# Error bound of a speculative windowed adder

A speculative windowed adder forms each sum bit from its own pair of operand bits and from a carry computed over the $k$ preceding positions, with a zero carry assumed to enter that window. For independent, uniformly distributed $n$-bit operands, no carry input and $1\le k<n$, the probability that its $n$-bit sum is wrong is at most

$$(n-k-1)\,2^{-k-2}.$$

The derivation identifies the operand pattern that causes a wrong sum, finds the probability of that pattern at one place, and counts the places where it fits. At each prompt marked **Predict**, write down an answer before reading on.

## Premises and conventions

Bit positions are called columns and are numbered from $0$, the least significant, to $n-1$. "Below" means at a lower index. The carry $c_i$ is the one that enters column $i$. The symbol $\oplus$ denotes exclusive or, $\Pr$ a probability, and $\langle\cdot\rangle$ a mean over the operands.

**Premise 1: the reference sum.** The operands are the unsigned integers

$$A=\sum_{i=0}^{n-1}a_i2^i,\qquad B=\sum_{i=0}^{n-1}b_i2^i,$$

with bits $a_i,b_i\in\{0,1\}$. The reference sum is $S=(A+B)\bmod 2^n$. There is no carry input, so $c_0=0$, and the carry $c_n$ out of the top column is not part of the result.

**Premise 2: the window.** The window length $k$ is an integer with $1\le k\le n-1$. For each column $i$, the speculative carry $\tilde c_i$ is the output of a chain of full adders that covers columns $\max(0,i-k)$ to $i-1$ and starts with a zero carry. For $i=0$ the chain is empty and $\tilde c_0=0$. The speculative sum bit $\tilde s_i$ is the sum output of a full adder with inputs $a_i$, $b_i$ and $\tilde c_i$. Each column has its own window, so each sum bit is a function of at most $k+1$ columns, whatever the word length.

**Premise 3: the error.** The logic evaluates these Boolean functions without fault, and its outputs are read after they have settled. The speculative sum $\tilde S=\sum_i\tilde s_i2^i$ is wrong when it differs from $S$ in at least one of its $n$ bits. This event is called $W$, and $P_{\mathrm{err}}=\Pr(W)$.

**Premise 4: the statistics.** The operands $A$ and $B$ are independent, and each is uniformly distributed over $0,1,\dots,2^n-1$.

Steps 1 to 4 use the first three premises and hold for every pair of operands. Premise 4 enters in Step 5.

## Step 1. Sort the columns into three types

A full adder turns its three input bits into a sum bit $s_i$ and an outgoing carry $c_{i+1}$ according to

$$a_i+b_i+c_i=s_i+2c_{i+1}. \tag{1}$$

Multiply (1) by $2^i$ and add over all columns. Each internal carry $c_i$ appears with weight $2^i$ on both sides and cancels. With $c_0=0$ there remains

$$A+B=\sum_{i=0}^{n-1}s_i2^i+2^nc_n.$$

The sum on the right lies between $0$ and $2^n-1$, so the $s_i$ produced by one unbroken chain of full adders are the bits of the reference sum $S$.

> **Predict.** Of the four values of the pair $(a_i,b_i)$, which make the outgoing carry depend on the incoming carry?

If $a_i+b_i=0$, the left side of (1) is at most $1$, and $c_{i+1}=0$. If $a_i+b_i=2$, the left side is at least $2$, and $c_{i+1}=1$. If $a_i+b_i=1$, the left side is $1+c_i$, and $c_{i+1}=c_i$. The two pairs with unequal bits are therefore the ones that pass a dependence on. This defines three column types.

| Type | Pairs $(a_i,b_i)$ | Outgoing carry |
|---|---|---|
| kill, K | $(0,0)$ | $0$ |
| propagate, P | $(0,1)$ and $(1,0)$ | equal to the incoming carry |
| generate, G | $(1,1)$ | $1$ |

Taking (1) modulo $2$ gives the sum bit, and the same rule applies to the speculative adder:

$$s_i=a_i\oplus b_i\oplus c_i,\qquad \tilde s_i=a_i\oplus b_i\oplus\tilde c_i. \tag{2}$$

The exclusive or of these two equations removes the operand bits:

$$s_i\oplus\tilde s_i=c_i\oplus\tilde c_i. \tag{3}$$

A sum bit is wrong if and only if the carry into its column is wrong. The problem has become a comparison of $c_i$ with $\tilde c_i$.

## Step 2. Trace a carry to its source

> **Predict.** A carry of $1$ arrives at column $i$. Walk downward from column $i-1$. Which types can you pass through, and at which type must the walk end?

The walk passes through P columns and ends at a G column. To state this precisely, call column $j$ a **source** for column $i$ if three conditions hold: $j<i$, column $j$ is G, and every column strictly between $j$ and $i$ is P. For $j=i-1$ there is no column in between, and the third condition is met automatically.

**Lemma.** A chain of full adders that starts at column $\ell$ with a zero carry delivers a carry of $1$ into column $i\ge\ell$ if and only if column $i$ has a source $j\ge\ell$.

The proof is by induction on $i$. For $i=\ell$ the carry is zero by construction, and no index satisfies $\ell\le j<\ell$, so both sides of the statement are false. Suppose that the statement holds for column $i$, and consider the carry into column $i+1$.

- If column $i$ is G, the carry into column $i+1$ is $1$, and column $i$ is itself a source for column $i+1$. Both sides are true.
- If column $i$ is K, the carry into column $i+1$ is $0$. Column $i$ is not a source, because it is not G. No lower column is a source, because column $i$ lies in between and is not P. Both sides are false.
- If column $i$ is P, the carry passes unchanged. A column is a source for $i+1$ if and only if it is a source for $i$, since the one additional column in between is P. Both sides keep the truth values they had for column $i$, and these agree by hypothesis.

The three cases cover all types, which proves the lemma.

A source for column $i$ is the highest column below $i$ that is not P. A column therefore has at most one source. The definition of a source refers to the operand bits and makes no mention of where a chain starts, so the same source serves for both adders.

## Step 3. Find when one sum bit is wrong

The reference carry comes from a chain with $\ell=0$, and the speculative carry from a chain with $\ell=\max(0,i-k)$.

> **Predict.** Can the window produce a carry that the reference adder does not have? Can it miss one? How many P columns must follow the source for the two carries to differ: $k-1$, $k$ or $k+1$?

Apply the lemma to both chains. The reference carry is $1$ when a source exists anywhere below column $i$. The speculative carry is $1$ when that source lies inside the window, at $j\ge i-k$. There are three cases.

| Source for column $i$ | $c_i$ | $\tilde c_i$ | Sum bit |
|---|---|---|---|
| none | $0$ | $0$ | right |
| at $j\ge i-k$ | $1$ | $1$ | right |
| at $j\le i-k-1$ | $1$ | $0$ | wrong |

In every case $\tilde c_i\le c_i$: the window can miss a carry, but it cannot create one. Together with (3), the table gives

$$\tilde s_i\ne s_i\iff\text{column } i \text{ has a source } j\le i-k-1. \tag{4}$$

Between the source and column $i$ lie $i-j-1$ columns, all of type P. The condition in (4) says that this number is at least $k$. With $k-1$ such columns, the source still occupies the lowest place of the window and is seen. With $k$ of them, the window is filled with P columns and hands on the zero that was assumed at its entrance.

Since $j\ge0$, condition (4) requires $i\ge k+1$. Sum bits $0$ to $k$ are thus right for every pair of operands. Their windows reach down to column $0$, where the assumed zero is the true value of $c_0$.

> **Predict.** Let $n\ge k+2$, $A=2^{k+1}-1$ and $B=1$. What does the speculative adder return?

Column $0$ is G, columns $1$ to $k$ are P, and all higher columns are K. Sum bit $0$ is $0$. Columns $1$ to $k$ each see the source at column $0$ inside their windows, so each has $\tilde c_i=1$ and $\tilde s_i=0$. The window of column $k+1$ covers columns $1$ to $k$ and misses the source, so $\tilde c_{k+1}=0$ and $\tilde s_{k+1}=0$. The higher columns have no source and give $0$ as well. The adder returns $\tilde S=0$, whereas $S=2^{k+1}$.

## Step 4. Pass from a wrong bit to a wrong word

One source followed by a long run of P columns satisfies (4) for several values of $i$ at once. The event $W$ asks whether any bit is wrong, so it is enough to record the lowest bit that each source spoils.

> **Predict.** What is the shortest string of column types that spoils a sum bit? In how many places can it stand in an $n$-bit word?

Define the **pattern event**

$$E_j=\{\text{column } j \text{ is G and columns } j+1,\dots,j+k \text{ are all P}\}.$$

The pattern occupies $k+1$ columns, and the first bit it affects is the next one, $i=j+k+1$. That bit belongs to the $n$-bit sum when $j+k+1\le n-1$. The admissible starting columns are therefore $j=0,1,\dots,n-k-2$, and their number is

$$M=n-k-1. \tag{5}$$

The claim is that a wrong sum is the same event as the occurrence of at least one admissible pattern:

$$W=\bigcup_{j=0}^{M-1}E_j. \tag{6}$$

To prove one inclusion, suppose that $E_j$ occurs for an admissible $j$. Then column $j$ is the source for column $i=j+k+1$, this column is at most $n-1$, and $j=i-k-1$. By (4), sum bit $i$ is wrong, so $W$ occurs.

To prove the other, suppose that $W$ occurs. Some bit $i\le n-1$ is wrong, and by (4) it has a source $j\le i-k-1\le n-k-2$. This $j$ is admissible. Column $j$ is G and columns $j+1$ to $i-1$ are P. Because $i-1\ge j+k$, these include columns $j+1$ to $j+k$, so $E_j$ occurs. This completes the proof of (6).

The top column appears in none of the admissible patterns. Its operand bits enter $s_{n-1}$ and $\tilde s_{n-1}$ in the same way, and its outgoing carry is discarded under Premise 1.

## Step 5. Find the probability of one pattern

Under Premise 4, all $2^{2n}$ operand pairs are equally likely. Prescribing the values of any $m$ of the $2n$ operand bits leaves $2^{2n-m}$ pairs, so the prescription has probability $2^{-m}$. The operand bits are therefore mutually independent, and each is $0$ or $1$ with probability $1/2$.

> **Predict.** What are the probabilities of K, P and G? What is the probability of $E_j$, and does it depend on $j$?

Each of the four values of $(a_i,b_i)$ has probability $1/4$. One of them is K, two are P and one is G:

$$\Pr(\mathrm K)=\tfrac14,\qquad\Pr(\mathrm P)=\tfrac12,\qquad\Pr(\mathrm G)=\tfrac14.$$

Different columns are built from different operand bits, so their types are independent. The event $E_j$ prescribes one G column and $k$ P columns and leaves the other columns free. Its probability is the product

$$q=\Pr(E_j)=\frac14\left(\frac12\right)^k=2^{-k-2}, \tag{7}$$

which is the same for every admissible $j$. In the exponent, $k$ counts the propagating columns, and $2$ counts the two operand bits that must both be $1$ at the source.

## Step 6. Add over the places

> **Predict.** Neighbouring patterns share columns, so the events $E_j$ need not be independent. Does that prevent you from bounding the probability of their union by the sum of their probabilities?

It does not, as a count of the patterns shows. Write $\mathbf 1_E$ for the indicator of an event $E$, equal to $1$ when $E$ occurs and to $0$ otherwise, so that $\langle\mathbf 1_E\rangle=\Pr(E)$. The number of admissible patterns in an operand pair is

$$X=\sum_{j=0}^{M-1}\mathbf 1_{E_j}.$$

By (6), $W$ is the event $X\ge1$. If $X=0$, then $\mathbf 1_W=0=X$. If $X\ge1$, then $\mathbf 1_W=1\le X$. Hence $\mathbf 1_W\le X$ for every operand pair, and the inequality survives averaging. The mean of a finite sum is the sum of the means, with or without independence, so

$$P_{\mathrm{err}}\le\langle X\rangle=\sum_{j=0}^{M-1}\Pr(E_j)=Mq.$$

This is the union bound. Inserting (5) and (7) gives the result, valid under Premises 1 to 4:

$$\boxed{P_{\mathrm{err}}\le U=(n-k-1)\,2^{-k-2},\qquad 1\le k<n.} \tag{8}$$

> **Predict.** What does (8) give for $k=n-1$ and for $k=n-2$? Can you confirm both values directly?

For $k=n-1$ the bound is zero. Every window then reaches down to column $0$, and the speculative adder coincides with the reference adder. For $k=n-2$ the bound is $2^{-n}$. There is then one admissible pattern, a G at column $0$ followed by $n-2$ P columns, and its probability is $\tfrac14\,2^{-(n-2)}=2^{-n}$.

The factor $n-k-1$ rests on the convention that the carry out is discarded. If that carry were speculated by the same rule and counted as a further output bit, Step 4 would admit $i=n$, there would be one more starting column, and the bound would read $(n-k)\,2^{-k-2}$.

## Step 7. Compare with a count of wrong bits

The event $W$ is also the union of the events that the individual sum bits are wrong, which gives a second union bound.

> **Predict.** Is the sum of the error probabilities of the individual bits smaller than $U$, equal to it, or larger?

Take a column $i\ge k+1$. By (4), its bit is wrong when it has a source followed by $L$ propagating columns, where $L=i-j-1$ runs from $k$ to $i-1$. A given $L$ has probability $2^{-L-2}$, by the product rule used in (7). Different values of $L$ exclude each other, because the source is unique. Their probabilities add as a geometric series:

$$\Pr(\tilde s_i\ne s_i)=\sum_{L=k}^{i-1}2^{-L-2}=2^{-k-1}-2^{-i-1}.$$

The mean number $D$ of wrong bits in a sum follows by adding over the $M$ columns from $k+1$ to $n-1$:

$$D=M\,2^{-k-1}-\left(2^{-k-1}-2^{-n}\right)=2q\left(M-1+2^{-M}\right). \tag{9}$$

Each pattern $E_j$ spoils its own bit $j+k+1$, so the number of wrong bits is at least $X$, and $D\ge U$. For $M\ge1$ the ratio is

$$\frac DU=\frac{2\left(M-1+2^{-M}\right)}{M},$$

which equals $1$ at $M=1$ and tends to $2$ as $M$ grows. The count of bits charges a long run of P columns once for every bit it spoils, whereas (8) charges that run once, at its source.

## Step 8. Find how much the bound overcounts

The inequality $\mathbf 1_W\le X$ is strict for operand pairs that contain two or more patterns. The gap between $U$ and $P_{\mathrm{err}}$ is therefore fixed by the ways in which patterns can occur together.

> **Predict.** Take two starting columns $j<j'$. Can $E_j$ and $E_{j'}$ both occur if $j'-j\le k$? What is their joint probability if $j'-j\ge k+1$?

If $j'-j\le k$, the event $E_j$ requires column $j'$ to be P, while $E_{j'}$ requires it to be G. The two events exclude each other. If $j'-j\ge k+1$, the two patterns occupy separate columns and are independent, with joint probability $q^2$. In the same way, $r$ patterns starting at $j_1<\dots<j_r$ occur together with probability $q^r$ when each spacing is at least $k+1$, and with probability zero otherwise.

To count the allowed placements, close up the gaps by defining $m_u=j_u-(u-1)k$ for $u=1,\dots,r$. A spacing of at least $k+1$ between successive $j_u$ becomes a spacing of at least $1$ between successive $m_u$. The $m_u$ are thus $r$ distinct integers chosen from $0$ to $M-1-(r-1)k$, a range that holds $n-1-rk$ values. The substitution can be reversed, so the number of placements is

$$N_r=\binom{n-1-rk}{r}\quad\text{for }1\le r\le r_{\max}=\left\lfloor\frac{n-1}{k+1}\right\rfloor, \tag{10}$$

and $N_r=0$ for larger $r$. For $r=1$ this returns $N_1=M$.

For an integer $X\ge1$, the binomial theorem gives $\sum_{r=0}^{X}(-1)^r\binom Xr=(1-1)^X=0$. Separating the term with $r=0$ yields

$$\mathbf 1_W=\sum_{r\ge1}(-1)^{r+1}\binom Xr,$$

and this also holds for $X=0$, where both sides vanish. The coefficient $\binom Xr$ is the number of sets of $r$ patterns present in the operand pair, so its mean is $N_rq^r$. Averaging gives the error probability itself as a finite sum:

$$P_{\mathrm{err}}=\sum_{r=1}^{r_{\max}}(-1)^{r+1}\binom{n-1-rk}{r}\,2^{-r(k+2)}. \tag{11}$$

The bound (8) is the first term of this sum.

> **Predict.** For which word lengths is (8) an equality? If the first two terms of (11) are kept, on which side of $P_{\mathrm{err}}$ does the result lie?

The difference $U-P_{\mathrm{err}}$ is the mean of $X-\mathbf 1_W$, a quantity that is zero for $X\le1$ and positive for $X\ge2$. It vanishes if and only if two patterns cannot fit, that is, if $n-1<2(k+1)$. Hence

$$P_{\mathrm{err}}=U\iff n\le2k+2. \tag{12}$$

For the second question, consider $X-\binom X2=X(3-X)/2$. It equals $0$ at $X=0$, equals $1$ at $X=1$ and $X=2$, and is zero or negative for $X\ge3$. It therefore never exceeds $\mathbf 1_W$, and averaging gives $P_{\mathrm{err}}\ge U-N_2q^2$. The number of allowed pairs is at most the number of all pairs of starting columns, so $N_2\le M^2/2$ and $N_2q^2\le U^2/2$. The error probability is enclosed on both sides:

$$U-\tfrac12U^2\le P_{\mathrm{err}}\le U. \tag{13}$$

For $U>0$, the overcount $U-P_{\mathrm{err}}$ is at most the fraction $U/2$ of the bound.

## Step 9. Choose a window for a target probability

> **Predict.** When the window grows by one column, does the bound fall to one half of its value, to more than half, or to less than half?

Both factors in (8) decrease: the pattern becomes half as likely, and it fits in one place fewer. For $k\le n-2$,

$$\frac{U(k+1)}{U(k)}=\frac12\,\frac{n-k-2}{n-k-1}<\frac12.$$

The error probability itself cannot rise with $k$. An admissible pattern for the window $k+1$ contains an admissible pattern for the window $k$ with the same source, so by (6) every operand pair that defeats the longer window also defeats the shorter one.

A target $P_{\mathrm{err}}\le\varepsilon$ is met by any window with $U(k)\le\varepsilon$. Since $n-k-1<n-1$, a sufficient condition on a window in the range of Premise 2 is $(n-1)\,2^{-k-2}\le\varepsilon$, or

$$k\ge\log_2\frac{n-1}{\varepsilon}-2.$$

At a fixed target, this sufficient window length grows logarithmically with the word length.

## Step 10. Feed the sum back in an accumulator

**Premise 5: the accumulator.** The input words $B_0,B_1,\dots,B_T$ are independent and uniformly distributed over the $n$-bit values. A register is loaded with $A_0=B_0$. For $t=1,\dots,T$, its new content $A_t$ is the speculative sum of $A_{t-1}$ and $B_t$. Addition $t$ is wrong when $A_t\ne(A_{t-1}+B_t)\bmod2^n$.

> **Predict.** The register may hold a wrong value from earlier additions. Taken over all input sequences, does Premise 4 still hold for each addition?

It does. Fix the first operand and regard the speculative sum as a function of the second. Equation (2) can be solved for the bits of the second operand:

$$b_i=\tilde s_i\oplus a_i\oplus\tilde c_i.$$

The carry $\tilde c_i$ is determined by columns below $i$. Given the output word, one can therefore recover $b_0$, then $\tilde c_1$ and $b_1$, and so on up to $b_{n-1}$. The map from the second operand to the speculative sum is thus a permutation of the $2^n$ words.

A permutation of a uniformly distributed word is uniformly distributed. Whatever value $A_{t-1}$ has, $A_t$ is then uniform, and $A_0$ is uniform by Premise 5. Moreover, $A_{t-1}$ is a function of $B_0,\dots,B_{t-1}$ and is independent of $B_t$. Every addition satisfies Premise 4. Adding the indicators of the $T$ error events and averaging, as in Step 6, gives the mean number of wrong additions:

$$\langle N_{\mathrm{wrong}}\rangle=T\,P_{\mathrm{err}}\le T\,U. \tag{14}$$

## Numerical illustration: a 16-bit image accumulator

A model image accumulator adds the successive values of one pixel in a register of $n$ = 16 bits, using a window of $k$ = 4 bits and wrapping modulo $2^n$. The pixel words are assumed to be independent and uniform over the full register width, as in Premise 5. The model has an assumed run of 256 frames and an assumed target of $\varepsilon$ = 0.01 for the error probability of one addition. The results below are those of this model.

> **Predict.** Count the admissible starting columns, find the probability of one pattern, and decide whether the window meets the target.

By (5) there are $M$ = 11 starting columns, numbered $0$ to 10. By (7) each pattern has a probability of one in 64, or $q$ = 0.015625. The bound (8) is their product, $U$ = 0.171875.

By (10), at most $r_{\max}$ = 3 patterns fit in one operand pair. The terms of (11) are as follows.

| $r$ | Placements $N_r$ | Size $N_rq^r$ | Sign in (11) |
|---|---|---|---|
| 1 | 11 | 0.171875 | $+$ |
| 2 | 21 | 0.005127 | $-$ |
| 3 | 1 | 3.81 × 10⁻⁶ | $+$ |

Their signed sum is $P_{\mathrm{err}}$ = 0.166752. It lies between the limits 0.1571 and 0.1719 given by (13), and the bound exceeds it by 3.07 percent of its value. By (9), the mean number of wrong bits in a sum is $D$ = 0.3125, so the count of wrong bits would have given a bound 1.82 times as large as $U$.

The run takes $T$ = 255 additions after the first frame is loaded. By (14), the mean number of wrong additions for the pixel is 42.5, and the bound on that mean is 43.8.

The error probability is above the target, so the window must be lengthened. For a window of 7 bits the condition in (12) holds, and the error probability equals its bound, 0.0156, which is still above the target. By Step 9, no shorter window does better. For a window of 8 bits the bound is 0.00684, which is below the target. The shortest window that meets the target in this model is therefore 8 bits, while the 4-bit window gives a wrong 16-bit sum with probability 0.1668, within the bound $(n-k-1)\,2^{-k-2}$ = 0.1719.

The window length $k$ is varied in the figure at fixed $n$ = 16 bits, with the bound $U$, the exact $P_{\mathrm{err}}$ from (11) and the mean number $D$ of wrong bits drawn as continuous curves through their values at integer $k$. The bound lies visibly above $P_{\mathrm{err}}$ only for the shortest windows and equals it from $k$ = 7 on, whereas $D$ stays above both over the range shown. The first integer window at which the error probability lies below the target $\varepsilon$ = 0.01 is $k$ = 8.

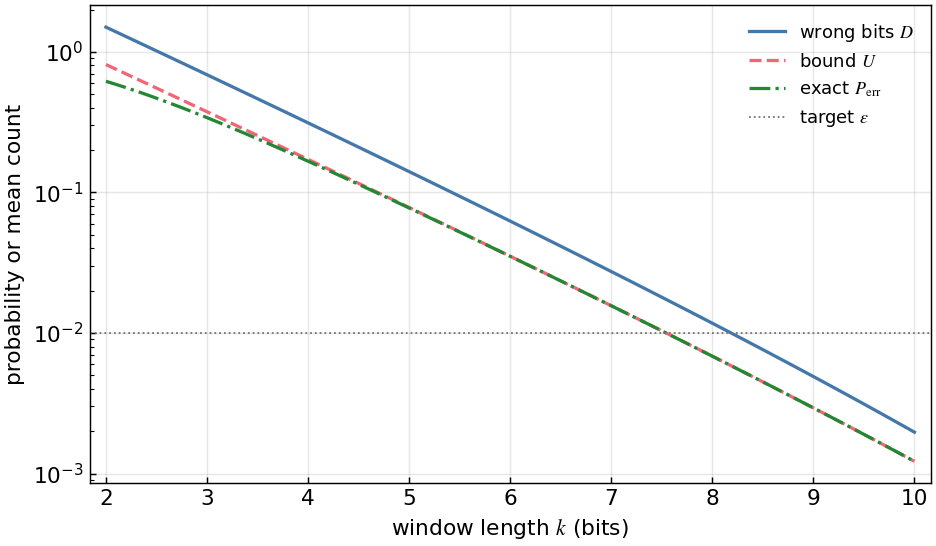

